# Appendix: Response of the first-order quantum correction in a hard-sphere reference for liquid CH₄

## The question

A model liquid represents each CH₄ molecule by a structureless hard sphere of mass $m=$ 16.04 amu. The sphere diameter $\sigma=$ 0.37 nm and the number density $n=$ 16 nm⁻³ are assumed parameters, and the temperature is $T=$ 110 K. Let $\Delta F$ be the quantum minus the classical Helmholtz energy at the same $N$, $V$, $T$ and $m$, taken to first order in the thermal wavelength, and let $\varphi=\beta\,\Delta F/N$ with $\beta=1/k_BT$. How do $\varphi$ and $\Delta F$ respond to each of these changes, made one at a time?

- **(a)** CH₄ is replaced by CD₄, of mass 20.07 amu, with $\sigma$, $n$ and $T$ kept.
- **(b)** The liquid is heated to 120 K at fixed $n$.
- **(c)** It is compressed to 16.8 nm⁻³ at fixed $T$.
- **(d)** The assumed diameter is raised to 0.38 nm at fixed $n$.
- **(e)** The diameter is raised as in (d), but at fixed packing fraction $\eta=\pi n\sigma^3/6$.

Finally, what compression of the CD₄ model restores the value of $\varphi$ that the CH₄ model had?

## The result used

The convention is $\Lambda=h/\sqrt{2\pi mk_BT}$. The pair potential is infinite for $r<\sigma$ and zero beyond, and the particles obey Boltzmann statistics, so exchange is left out.

The relative motion of a pair has reduced mass $m/2$, and its wave function vanishes at contact. To leading order in $\Lambda$ the contact surface is flat. With $x=r-\sigma$, the method of images gives the diagonal thermal density matrix, divided by its free value, as

$$w(x)=1-e^{-2\pi x^2/\Lambda^2}.$$

The weight missing near contact equals that of an excluded layer of thickness

$$\delta=\int_0^\infty e^{-2\pi x^2/\Lambda^2}\,dx=\frac{\Lambda}{2\sqrt2}.$$

In the fluid, the mean number of pairs with separation between $\sigma$ and $\sigma+dr$ is $2\pi Nn\sigma^2g\,dr$, where $g=g(\sigma^+)$ is the classical contact value of the pair distribution function. Regions where two such layers overlap contribute from order $\Lambda^2$ on. To first order, $\ln Z$ therefore falls by $2\pi Nn\sigma^2g\,\delta$, and

$$\varphi=\frac{\pi}{\sqrt2}\,n\sigma^2\Lambda\,g=3\sqrt2\;\eta\,g\,\frac{\Lambda}{\sigma}.$$

This is the free-energy change of a classical fluid whose diameter grows from $\sigma$ to $\sigma+\Lambda/(2\sqrt2)$.

The second virial coefficient shows the order to which this replacement holds. The short-time expansion of the heat trace outside a smooth surface with Dirichlet conditions, at $t=\beta\hbar^2/m=\Lambda^2/2\pi$, gives

$$B_{\rm direct}=\frac12\left[V_\sigma+\frac{\sqrt{\pi t}}{2}A_\sigma+\frac t3\oint(\kappa_1+\kappa_2)\,dA+\dots\right].$$

Here $V_\sigma=4\pi\sigma^3/3$, $A_\sigma=4\pi\sigma^2$ and $\kappa_1=\kappa_2=1/\sigma$, so that

$$B_{\rm direct}=\frac{2\pi\sigma^3}{3}\left[1+\frac{3}{2\sqrt2}\frac{\Lambda}{\sigma}+\frac1\pi\left(\frac{\Lambda}{\sigma}\right)^2+\dots\right].$$

Inserting the enlarged diameter into $2\pi\sigma^3/3$ reproduces the linear term but gives $3/8$ in place of $1/\pi$ in the quadratic one. The diameter shift is thus a first-order statement.

The contact value is taken from the Carnahan–Starling model of the classical fluid:

$$\frac{\beta F_{\rm ex}}{N}=\frac{\eta(4-3\eta)}{(1-\eta)^2},\qquad g=\frac{1-\eta/2}{(1-\eta)^3}.$$

## Prediction by reasoning

Mass and temperature enter $\varphi$ through $\Lambda$; density and diameter also enter through $\eta g$. Define

$$s=\frac{d\ln(\eta g)}{d\ln\eta}=\frac{2+2\eta-\eta^2}{(1-\eta)(2-\eta)}.$$

A small change then gives

$$d\ln\varphi=-\tfrac12\,d\ln m-\tfrac12\,d\ln T+s\,d\ln n+(3s-1)\,d\ln\sigma.$$

For $0<\eta<1$ the numerator of $s$ grows with $\eta$ and the denominator falls, so $s$ rises from its value 1 at $\eta=0$.

**(a) Heavier molecules.** The excluded layer becomes thinner while the classical structure stays the same. Both $\varphi$ and $\Delta F$ fall as $m^{-1/2}$.

**(b) Heating.** The layer again becomes thinner, so $\varphi$ falls as $T^{-1/2}$. But $\Delta F=Nk_BT\varphi$ carries a further factor $T$ and rises as $T^{1/2}$. The two measures of the correction respond with opposite signs. Differentiation gives $\Delta S=-\partial\Delta F/\partial T=-\Delta F/2T$: the correction lowers the entropy.

**(c) Compression.** The layer keeps its thickness, but more pairs are near contact. The density acts directly and also through $g$, so $\varphi$ rises more than in proportion to $n$.

**(d) Larger spheres at fixed density.** The ratio $\Lambda/\sigma$ falls, which by itself would reduce $\varphi$. The packing fraction rises as $\sigma^3$, however, and the net exponent $3s-1$ is at least 2. The correction grows.

**(e) Larger spheres at fixed packing.** Now $\eta g$ is constant and the ratio $\Lambda/\sigma$ alone remains. The correction falls as $\sigma^{-1}$, opposite in sign to (d).

## Prediction by calculation

The initial state has $\Lambda=$ 0.0416 nm, $\delta=$ 0.0147 nm, $\eta=$ 0.424 and $g=$ 4.13. Hence $\varphi=$ 0.835, or $\Delta F/N=$ 7.92 meV. The exponents are $s=$ 2.94 for density and $3s-1=$ 7.83 for diameter at fixed density.

In the table, the forecast holds these exponents at their initial values; the calculated columns evaluate $\varphi$ afresh in the changed state.

| Change | Forecast for $\varphi$ (%) | Calculated $\varphi$ | Change of $\varphi$ (%) | Change of $\Delta F$ (%) |
|---|---:|---:|---:|---:|
| (a) CD₄ | -10.6 | 0.747 | -10.6 | -10.6 |
| (b) heating | -4.3 | 0.800 | -4.3 | 4.4 |
| (c) compression | 15.4 | 0.968 | 15.9 | 15.9 |
| (d) larger $\sigma$, fixed $n$ | 23.2 | 1.04 | 24.7 | 24.7 |
| (e) larger $\sigma$, fixed $\eta$ | -2.6 | 0.813 | -2.6 | -2.6 |

All signs agree with the reasoning. In (a), (b) and (e) the forecast is a power law of the formula itself, so it coincides with the calculation. In (c) and (d) the forecast is too low because $s$ increases along the change.

**Compensation.** Let the density of the CD₄ model be multiplied by $y$. Its $\varphi$ equals the initial CH₄ value when

$$y\,g(y\eta)=g(\eta)\sqrt{m_{\rm CD_4}/m_{\rm CH_4}}.$$

With $s$ held constant, the estimate is $y=(m_{\rm CD_4}/m_{\rm CH_4})^{1/(2s)}=$ 1.039. The root of the full equation is $y=$ 1.038, a density of 16.61 nm⁻³. It is smaller than the estimate because $s$ rises during compression.

The plot below shows $\varphi$ against number density for both masses, with $T=$ 110 K and $\sigma=$ 0.37 nm held fixed. The CD₄ curve lies below the CH₄ curve throughout and reaches the initial CH₄ value, marked by the horizontal line, at the compensating density of 16.61 nm⁻³.

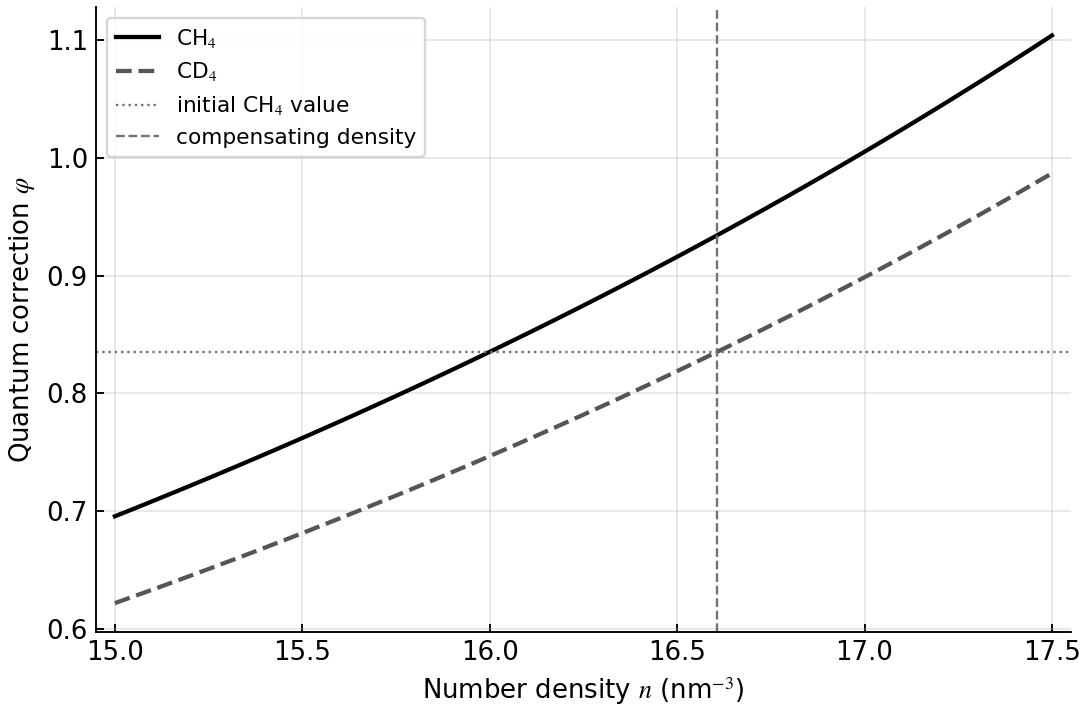

**Order of the result.** Inserting $\sigma+\delta$ into the full Carnahan–Starling free energy, instead of taking its linear change, gives 0.987 in place of $\varphi=$ 0.835. The difference starts at order $\Lambda^2$, where the diameter shift no longer represents the quantum correction. The tabulated responses are therefore those of the linear term in this model.